# Half the retardance to each axis

Dear Marta,

A stressed lens element gives the wavefront a part that depends on the polarisation sent through it. For linear light at an angle $b$ to the slow axis this part is $(\varphi/2)\cos 2b$ to first order in the retardance $\varphi$. My first attempt gave twice that. I set it out below, marked as wrong, because the slip is easy to make and its symptom is easy to test for.

## Setting and conventions

Take a fused silica element with a stress birefringence $\Gamma$ of 1 nm/cm, used at a vacuum wavelength $\lambda$ of 193 nm. The glass path $L$ is assumed to be 10 cm, with the same stress axes all along it. The two eigenstates are linear, along the slow and the fast axis, and the glass absorbs neither. Their optical paths differ by $\Gamma L$, so the retardance is

$$\varphi=\frac{2\pi\,\Gamma L}{\lambda}.$$

The path difference is 10 nm and $\varphi$ is 0.326 rad.

Fields vary as $e^{-i\omega t}$, so a longer optical path gives a more positive phase. The phase common to both eigenstates is called $\chi$. It belongs to the scalar wavefront, and I set it to zero until it is needed. The intended state is the incident linear state, $\hat x$, and the slow axis lies at angle $b$ from $\hat x$ towards $\hat y$. The Jones matrix $J$ turns the incident amplitudes at one pupil point into the transmitted ones.

## The attempt (wrong from its first line)

*Everything in this section rests on a faulty assignment of phase.*

"The retarder advances one eigenstate and delays the other by its retardance. The slow component therefore gets $e^{+i\varphi}$ and the fast component gets $e^{-i\varphi}$.

"The incident $\hat x$ has the component $\cos b$ along the slow axis and $-\sin b$ along the fast axis. Projecting the transmitted field back on $\hat x$ gives

$$a_{\text{wrong}}=\cos^2 b\;e^{i\varphi}+\sin^2 b\;e^{-i\varphi}=\cos\varphi+i\sin\varphi\cos 2b .$$

"The fraction of the power kept in the intended state is

$$|a_{\text{wrong}}|^2=1-\sin^2 2b\,\sin^2\varphi ,$$

and the phase is $\varphi\cos 2b$ to first order.

"For the element above, light polarised along the slow axis has its wavefront delayed by 10 nm. At $b=\pi/4$ a share of 10.2 % of the power leaves the intended state."

*Both numbers are wrong.* The algebra after the first line is sound, so checking it again finds nothing.

## The symptom

Put $\varphi=\pi$ and $b=\pi/4$. This is a half-wave plate with its axis halfway between $\hat x$ and $\hat y$. By the definition of retardance, the two eigencomponents leave with an extra relative factor $e^{i\pi}=-1$. The incident state has components of equal size along the two axes. Reversing the sign of one of them produces a state orthogonal to the incident one, so the kept fraction must be zero.

The wrong formula gives

$$1-\sin^2\!\left(\frac{\pi}{2}\right)\sin^2\pi=1 .$$

It describes a half-wave plate that leaves the polarisation as it was. The same happens at every $b$, since the factors $e^{+i\pi}$ and $e^{-i\pi}$ are both $-1$ and the matrix is minus the identity.

A second symptom shows at small retardance. Send in light along the slow axis, then along the fast axis, and subtract the two phases. The difference is $\varphi$ by definition. The wrong formula gives $\varphi-(-\varphi)=2\varphi$, which for our element means a path difference of 20 nm where the glass supplies 10 nm.

## The faulty line

The fault is the sentence that gives the slow component $e^{+i\varphi}$ and the fast component $e^{-i\varphi}$. Those phases differ by $2\varphi$, so the line describes a plate of twice the retardance.

Any pair of phases with the difference $\varphi$ is allowed. Three such pairs, written as (slow, fast), are

- $(\varphi,\;0)$, with common phase $\chi=\varphi/2$;
- $(0,\;-\varphi)$, with common phase $\chi=-\varphi/2$;
- $(\varphi/2,\;-\varphi/2)$, with common phase $\chi=0$.

The slip takes the slow phase from the first pair and the fast phase from the second. Once the common phase has been assigned to the scalar wavefront, the third pair remains.

## The mended derivation

With half the retardance on each eigenstate,

$$J=\begin{pmatrix}\cos b&-\sin b\\ \sin b&\cos b\end{pmatrix}
\begin{pmatrix}e^{i\varphi/2}&0\\0&e^{-i\varphi/2}\end{pmatrix}
\begin{pmatrix}\cos b&\sin b\\-\sin b&\cos b\end{pmatrix}.$$

Multiplying out, with $\cos^2 b-\sin^2 b=\cos 2b$ and $2\sin b\cos b=\sin 2b$, gives

$$J=\cos\frac{\varphi}{2}\begin{pmatrix}1&0\\0&1\end{pmatrix}
+i\sin\frac{\varphi}{2}\begin{pmatrix}\cos 2b&\sin 2b\\ \sin 2b&-\cos 2b\end{pmatrix}.$$

The amplitude that stays in $\hat x$ is the upper left element,

$$a=\cos\frac{\varphi}{2}+i\sin\frac{\varphi}{2}\cos 2b .$$

**Kept fraction.** The squared modulus is $\cos^2(\varphi/2)+\sin^2(\varphi/2)\cos^2 2b$, or

$$|a|^2=1-\sin^2 2b\,\sin^2\frac{\varphi}{2}.$$

The half-wave plate at $b=\pi/4$ now keeps nothing, as it must.

The mended kept fraction falls steadily to zero at the half-wave plate, whereas the wrong one reaches zero at half that retardance and climbs back to one. Both are plotted against $\varphi/\pi$ for $b=\pi/4$, with a vertical line at the value for our element, 0.104.

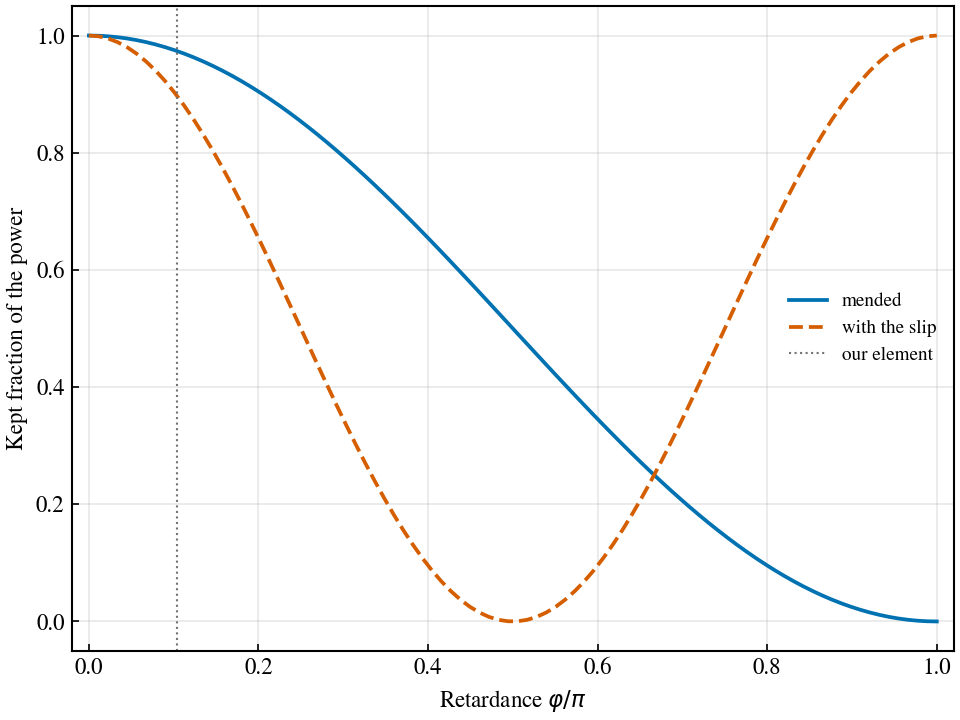

**Phase.** For $0\le\varphi<\pi$ the real part of $a$ is positive, and the phase $\delta$ follows from

$$\tan\delta=\tan\frac{\varphi}{2}\,\cos 2b .$$

Expanding in $\varphi$,

$$\delta=\frac{\varphi}{2}\cos 2b+\frac{\varphi^3}{24}\cos 2b\,\sin^2 2b+O(\varphi^5).$$

The first term is the polarisation-dependent wavefront. As an optical path it is $(\Gamma L/2)\cos 2b$. The cubic term is largest in magnitude at $\cos^2 2b=1/3$, where it amounts to 0.017 nm of path for our element.

**Orthogonal state.** For incident $\hat y$ the kept amplitude is the lower right element, which is $a^*$. It has the same modulus and the opposite phase. Both states lose power from the intended polarisation at second order in $\varphi$, while their phases move apart at first order.

## What it looks like across a pupil

Let the slow axis point radially and let the retardance grow as $\varphi=\varphi_e\rho^2$, where $\rho$ is the pupil radius scaled to one at the edge. This is a model stress pattern. I assume that the edge value $\varphi_e$ equals the $\varphi$ found above. At azimuth $\vartheta$ the slow axis makes the angle $b=\vartheta-\psi$ with light polarised at azimuth $\psi$, so to first order

$$\delta(\rho,\vartheta)=\frac{\varphi_e}{2}\,\rho^2\cos(2\vartheta-2\psi).$$

This is primary astigmatism whose orientation follows the polarisation. Turning $\psi$ by $\pi/2$ reverses its sign. Its mean over the pupil is zero, and its mean square is

$$\frac{\varphi_e^2}{4}\,\frac{1}{\pi}\int_0^{2\pi}\!\!\int_0^1\rho^4\cos^2(2\vartheta-2\psi)\,\rho\,d\rho\,d\vartheta=\frac{\varphi_e^2}{24}.$$

The rms wavefront is therefore $\varphi_e/(2\sqrt6)$, or 2.04 nm of path. The slip doubles it.

## Unpolarised light and the high-angle image

Unpolarised light is an incoherent mixture, in equal parts, of $\hat x$ and $\hat y$. Whether their opposite phases cancel in an image depends on the weights with which the two states form fringes. Two beams suffice to show this.

Let the beams meet in a recording medium at angles $\pm\theta$ to the normal, with $0\le\theta<\pi/2$. They have equal amplitudes there, for both polarisations, and the medium records $|\mathbf E|^2$. Beam 1 travels towards $+X$ and beam 2 towards $-X$. Beam 2 alone has passed the stressed glass. Let pupil state $\hat x$ become the $s$ state, perpendicular to the plane of the two beams, and let $\hat y$ become the $p$ state, in that plane. The fringe pitch is $P=\lambda/(2n\sin\theta)$, where $n$ is the index of the medium.

The $s$ fields of the two beams are parallel. The $p$ fields enclose the angle $2\theta$, so their scalar product carries a factor $\cos 2\theta$. Light that the retarder has moved into the other polarisation is orthogonal to its partner in beam 1 and adds no fringe. With unit beam amplitudes, $s$-polarised light gives

$$I_s=2+2\,\mathrm{Re}\!\left[a\,e^{-2\pi iX/P}\right],$$

and the average over both incident states is

$$I_u=2+\mathrm{Re}\!\left[(a+a^*\cos 2\theta)\,e^{-2\pi iX/P}\right].$$

Since $1+\cos 2\theta=2\cos^2\theta$ and $1-\cos 2\theta=2\sin^2\theta$,

$$\frac{a+a^*\cos 2\theta}{2}=\cos^2\theta\cos\frac{\varphi}{2}+i\sin^2\theta\sin\frac{\varphi}{2}\cos 2b .$$

The modulus of this number is the fringe contrast, and its phase $\delta_u$ obeys

$$\tan\delta_u=\tan^2\theta\,\tan\frac{\varphi}{2}\,\cos 2b .$$

**Small angles.** As $\theta\to0$ the two states form fringes with equal weight. The phase vanishes and the contrast becomes $\cos(\varphi/2)=1-\varphi^2/8+O(\varphi^4)$. The first-order effect cancels, and a second-order loss of contrast remains.

**Finite angles.** A share $\tan^2\theta$ of the first-order phase survives:

$$\delta_u=\tan^2\theta\;\frac{\varphi}{2}\cos 2b+O(\varphi^3).$$

At $\theta=\pi/4$ the $p$ fringe vanishes and the phase is that of $s$-polarised light. Relative to its value $\cos^2\theta$ without retardance, the contrast is

$$1-\frac{\varphi^2}{8}\left(1-\tan^4\theta\cos^2 2b\right)+O(\varphi^4),$$

so its change is of second order at every $\theta$ in the stated range.

The fringe maxima lie where the two beam phases agree, which displaces them by $\Delta X=P\delta/(2\pi)$. For $s$-polarised light and $b=0$ this becomes

$$\Delta X=\frac{\Gamma L}{4n\sin\theta},$$

from which the wavelength has dropped out.

## The size of the error

For the fringe I assume a medium of index 1.7 and beams with $n\sin\theta$ equal to 0.85. The pitch is then 114 nm and $\tan^2\theta$ is 0.333. These are results of the model, with the assumed glass path of 10 cm.

| Quantity | Mended | With the slip |
|---|---:|---:|
| Wavefront path at $b=0$, linear light (nm) | 5 | 10 |
| Power leaving the intended state at $b=\pi/4$ (%) | 2.63 | 10.2 |
| Rms astigmatism of the radial pattern (nm) | 2.04 | 4.08 |
| Fringe displacement, $s$-polarised, $b=0$ (nm) | 2.94 | 5.88 |
| Fringe displacement, unpolarised, $b=0$ (nm) | 0.988 | 2.02 |
| Contrast loss, unpolarised, $\theta\to0$ (%) | 1.32 | 5.25 |

The wavefront error at $b=0$ is 5 nm, or 0.0259 wavelengths. The first-order phase is too large by a factor of 2. The power loss is too large by

$$\frac{\sin^2\varphi}{\sin^2(\varphi/2)}=4\cos^2\frac{\varphi}{2},$$

which tends to 4 for small retardance and is 3.89 here.

## Reading the retardance from your wavefronts

Measure the wavefront phase $W_\psi$ for four linear input states, at $\psi=0,\ \pi/4,\ \pi/2$ and $3\pi/4$, each time interfering the light with a reference in the same state. With the common phase restored, and to first order,

$$W_\psi=\chi+\frac{\varphi}{2}\cos(2b-2\psi).$$

Here $b$ is the azimuth of the slow axis measured from the direction $\psi=0$. Two differences isolate the retarder:

$$D_1=W_0-W_{\pi/2}=\varphi\cos 2b,\qquad D_2=W_{\pi/4}-W_{3\pi/4}=\varphi\sin 2b .$$

Hence $\varphi=\sqrt{D_1^2+D_2^2}$, and the signs of $D_1$ and $D_2$ fix the quadrant of $2b$. The scalar wavefront is the half-sum $\chi=(W_0+W_{\pi/2})/2$.

In this direction the slip works the other way. It would read $D_1$ as $2\varphi\cos 2b$ and $D_2$ as $2\varphi\sin 2b$, and report half the true retardance. Our glass of 1 nm/cm would be entered as 0.500 nm/cm.

Tomas